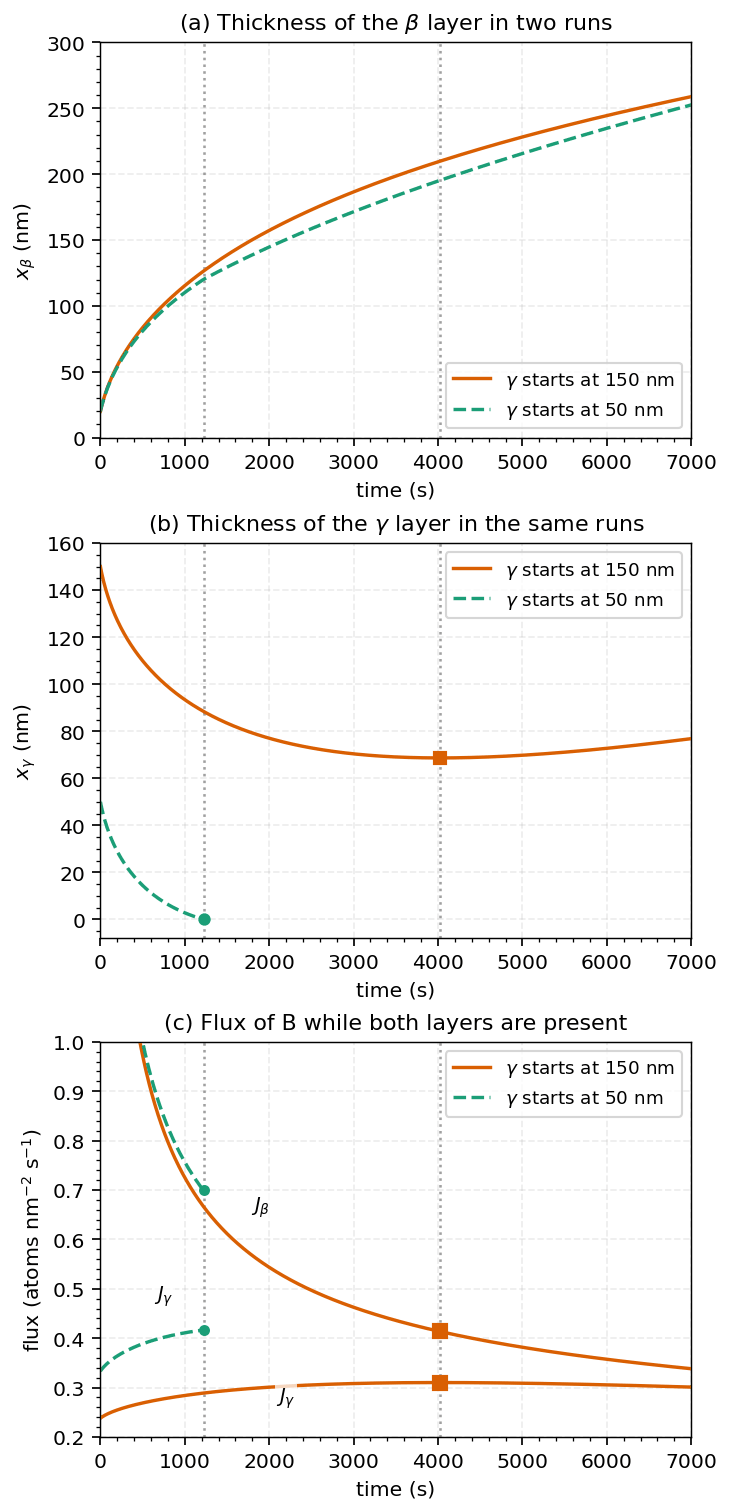

**Need.** In a model A/A₂B/AB/B stack (β = A₂B, γ = AB; round parameters, no particular material), the 50 nm γ layer has been consumed. A new γ film, 3 nm thick, is to be inserted between β and B, and must grow from the start. How long should the first anneal last?

**Sizing.** At the minimum of γ in (b), gain and loss balance. The ratio of the two orange squares in (c) is therefore the largest $J_\beta/J_\gamma$ that γ tolerates; the compositions alone fix it, so it holds at any thickness. The lower teal dot gives the most that γ's slow interfaces can pass, its flux at zero thickness. Multiply the two.

Follow the orange $J_\beta$ curve down to this product, near 1900 s, then go up to the orange curve in (a): the critical β thickness is about 155 nm. Because $J_\beta$ depends only on β's thickness, the value carries over to the teal run. Each nanometre of inserted γ adds about 0.8 nm, so the film needs roughly 157 nm.

**Choice: 3000 s.** The teal curve then stands near 171 nm, a margin of about 14 nm, or 9%. This assumes that β reacts equally fast against B and against γ.